# Guaranteed strength after a proof test with slow unloading

**Statement.** An alumina substrate is proof-tested in moist air. Its inert strength $S$ obeys

$$\frac{d(S^{N-2})}{dt}=-\frac{s^N}{B},\qquad N>2,$$

where $s\ge 0$ is the applied tensile stress. The proof stress $s_p$ is removed at the constant rate $u$. If

$$s_p>s^*=[B(N-2)u]^{1/3},$$

every survivor ends the test with

$$S_f\ge s^*\left(\frac{3}{N+1}\right)^{1/(N-2)} .$$

The notes below take up the terms of this statement, prove it twice and put numbers to it.

## Notes on the terms

**"Inert strength."** $S$ is the stress that would break the substrate at once, with no time for slow crack growth. For a crack of length $a$, geometry factor $Y$ and toughness $K_c$, it is $S=K_c/(Y\sqrt a)$. Fracture occurs when $s$ reaches $S$, so a survivor has $S>s$ at every moment.

**"Obeys."** The strength law follows from the crack growth law $da/dt=AK^N$ with $K=Ys\sqrt a$. Since $S^{N-2}=(K_c/Y)^{N-2}a^{-(N-2)/2}$, the chain rule gives

$$\frac{d(S^{N-2})}{dt}=-\frac{N-2}{2}\left(\frac{K_c}{Y}\right)^{N-2}a^{-N/2}\,A\,Y^N s^N a^{N/2}.$$

The crack length cancels. What remains is $-s^N/B$ with

$$\frac1B=\frac{N-2}{2}\,A\,Y^2K_c^{N-2}.$$

Thus $B$ has the unit of stress squared times time, and $B(N-2)u$ is a stress cubed.

**"Removed at the rate $u$."** Here $u>0$ and $ds/dt=-u$, down to $s=0$. Stress can therefore serve as the clock:

$$\frac{d(S^{N-2})}{ds}=\frac{s^N}{Bu}. \tag{1}$$

The right side is positive because $s$ runs downwards: as $s$ falls, $S$ falls too.

**"$s^*$."** This stress marks a race between two falling quantities. Carrying out the derivative in the strength law gives

$$-\frac{dS}{dt}=\frac{s^N}{(N-2)B\,S^{N-3}}.$$

On the verge of fracture, $S=s$, and the strength falls at the rate $s^3/[(N-2)B]$. The stress falls at the rate $u$. The two rates agree at $s=s^*$. Above $s^*$ the strength of a substrate on the verge falls faster than the load, so a substrate can break while it is being unloaded.

## Route A: integrate, then maximise

**Step 1: one constant labels each history.** Integrate (1) from zero stress, where $S=S_f$, up to stress $s$:

$$S(s)^{N-2}=S_f^{N-2}+\frac{s^{N+1}}{(N+1)Bu}.$$

The final strength $S_f$ fixes the whole unloading history.

**Step 2: survival becomes an inequality for $S_f$.** Since $N>2$, the condition $S(s)>s$ is equivalent to $S(s)^{N-2}>s^{N-2}$. Hence a substrate survives unloading if and only if

$$S_f^{N-2}>g(s)\quad\text{for all } 0\le s\le s_p,\qquad g(s)=s^{N-2}-\frac{s^{N+1}}{(N+1)Bu}.$$

**Step 3: find the most demanding stress.** The derivative is

$$g'(s)=s^{N-3}\left[(N-2)-\frac{s^3}{Bu}\right].$$

For $s>0$ the bracket falls steadily and changes sign once, from plus to minus, at $s^3=B(N-2)u$. So $g$ has a single maximum, at $s^*$. Because $s_p>s^*$, the test passes through this maximum on the way down.

**Step 4: evaluate.** With $s^{*3}/(Bu)=N-2$,

$$g(s^*)=s^{*\,N-2}\left[1-\frac{N-2}{N+1}\right]=\frac{3}{N+1}\,s^{*\,N-2}.$$

Taking the power $1/(N-2)$ of $S_f^{N-2}>g(s^*)$ gives the stated bound.

**Can the bound be raised?** No, if the substrates start unloading with a continuous spread of strengths just above the survival threshold. Every $S_f^{N-2}$ above $g(s^*)$ satisfies the condition of step 2 and belongs to a possible survivor. The bound is then the greatest lower bound, approached but not reached.

**What if $s_p\le s^*$?** Then $g$ rises over the whole interval $[0,s_p]$ and its largest value is $g(s_p)$. The guarantee becomes

$$S_f\ge s_p\left[1-\frac{s_p^3}{(N+1)Bu}\right]^{1/(N-2)}. \tag{2}$$

At $s_p=s^*$ this equals the stated bound, so the two regimes join continuously.

## Route B: follow a ratio, without solving for $S(s)$

**Step 1: choose ratios.** Let $x=s/s^*$ and $k=s/S$. The ratio $k$ equals $K/K_c$, and fracture means $k=1$. Define also

$$z=x^3k^{N-2}.$$

Dividing (1) by $(N-2)S^{N-2}$ and multiplying by $s$ gives

$$\frac{d\ln S}{d\ln x}=\frac{s^{N+1}}{(N-2)Bu\,S^{N-2}}=z,
\qquad
\frac{d\ln k}{d\ln x}=1-z .$$

So $z$ is the relative loss of strength per relative loss of stress.

**Step 2: the equation for $z$ closes on itself.** From the definition of $z$,

$$\frac{d\ln z}{d\ln x}=3+(N-2)(1-z)=N+1-(N-2)z. \tag{3}$$

This is a logistic equation in $\ln x$, with neither $B$ nor $u$ left in it.

**Step 3: look at a survivor as it passes $s^*$.** At $x=1$ it is unbroken, so $k_1<1$ and $z_1=k_1^{N-2}<1$. Its strength there is $S_1=s^*/k_1$. By (3), $z$ falls as $x$ falls from 1, since $z<1<(N+1)/(N-2)$. Then $1-z$ stays positive, $k$ falls as well, and the substrate is safe for the rest of the unloading. Moreover $z\le x^3$, so $z\to0$ at zero stress.

**Step 4: add up the remaining loss.** Use (3) to replace $dx/x$ by $dz$:

$$\ln\frac{S_f}{S_1}=-\int_0^1 z\,\frac{dx}{x}=-\int_0^{z_1}\frac{dz}{N+1-(N-2)z}
=\frac{1}{N-2}\ln\left[1-\frac{N-2}{N+1}z_1\right].$$

Since $(S_1/s^*)^{N-2}=1/z_1$, this becomes

$$\left(\frac{S_f}{s^*}\right)^{N-2}=\frac1{z_1}-\frac{N-2}{N+1}>1-\frac{N-2}{N+1}=\frac{3}{N+1}.$$

This is the stated bound again.

**Were the substrates with $z_1$ near 1 intact earlier?** Follow such a history back to $x>1$. There $z$ grows with $x$. The ratio $k$ can have a maximum where $z=1$, and at that point $k^{N-2}=x^{-3}<1$. Hence $k$ stays below 1 throughout, and $z_1$ may come as close to 1 as desired.

## Numbers for a model substrate

**Inputs.** Take a model alumina substrate with an assumed exponent $N=$ 20 and an assumed $B=$ 5000 MPa² s. The proof stress is 250 MPa. The results belong to this model.

| $u$ (MPa/s) | $s^*$ (MPa) | rule | guaranteed $S_f$ (MPa) |
|---|---|---|---|
| 10 | 96.5 | stated bound | 86.7 |
| 80 | 193 | stated bound | 173 |
| 1000 | 448 | equation (2) | 248 |

**Reading the table.** In the first two rows $s_p>s^*$, and the guarantee does not contain $s_p$. A higher proof stress at the same $u$ would not raise it. The guarantee scales as $u^{1/3}$, so the eightfold rate in the second row doubles it. The regimes meet at $u=s_p^3/[(N-2)B]$, which is 174 MPa/s here.

Step 4 of route A gives the rising branch shared by the curves of guaranteed $S_f$ against $u$, drawn for proof stresses of 150, 250 and 350 MPa with $N=$ 20 and $B=$ 5000 MPa² s held fixed. Each curve leaves this branch where $s^*=s_p$ and then follows equation (2), levelling off towards its own proof stress. A higher proof stress therefore raises the guarantee only if the unloading is fast enough.

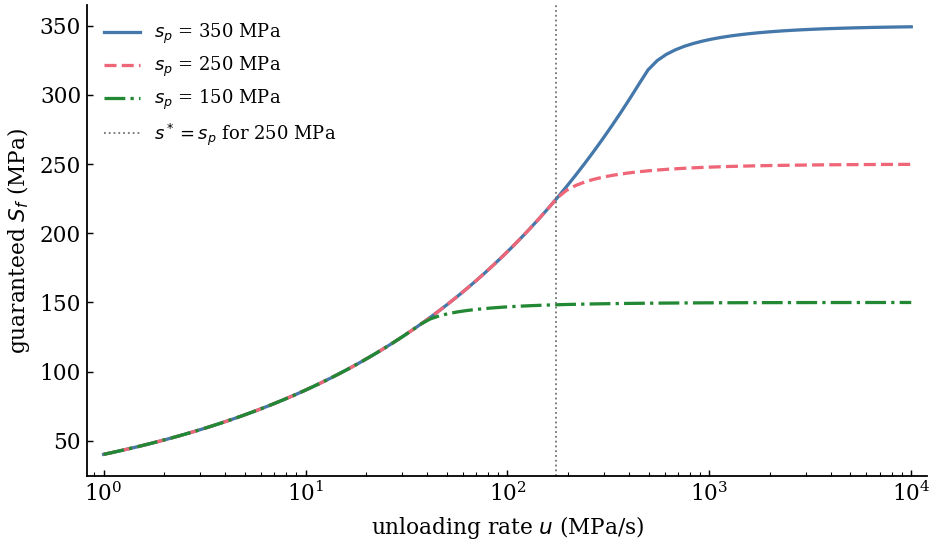

**One borderline history.** For the second row, step 1 of route A gives the strength $S_0$ that a borderline substrate has when unloading begins:

$$S_0^{N-2}=g(s^*)+\frac{s_p^{N+1}}{(N+1)Bu}.$$

This yields $S_0=$ 258.8 MPa. A substrate that starts unloading with a strength between $s_p$ and $S_0$ breaks on the way down. One that starts just above $S_0$ survives and ends just above 173 MPa.

## What each route assumes

**Both routes.**

- $N>2$ and $B$ are constant during unloading, which includes constant humidity and temperature as far as these affect $B$.
- The growth law holds up to the moment of fracture, and cracks do not heal.
- The unloading rate is constant down to zero stress.
- The flaw concerned carried the full stress $s$. If several flaws did so without interacting, and share $N$ and $B$, the bound holds for each and therefore for the weakest.

Loading and hold need no model of their own: the bound uses the fact that the substrate is unbroken when the falling stress passes $s^*$.

**Route A** rests on the fact that the rate of $S^{N-2}$ depends on $s$ but not on $S$. A constant $u$ enters when the integral is evaluated. For a positive rate $u(s)$ that keeps the integral finite, the same steps give

$$S_f^{N-2}\ge\max_{0\le s\le s_p}\left[s^{N-2}-\frac1B\int_0^s\frac{y^N}{u(y)}\,dy\right].$$

**Route B** rests on scaling: the power laws and the constant $u$ make (3) an equation in $z$ alone. If $u$ varies with $s$, define $z$ as $s^{N+1}/[(N-2)Bu(s)S^{N-2}]$. The right side of (3) then gains the term $-d\ln u/d\ln s$, and the equation remains closed in $z$ if this term is constant. In return, route B needs neither the explicit $S(s)$ nor a maximisation over stress.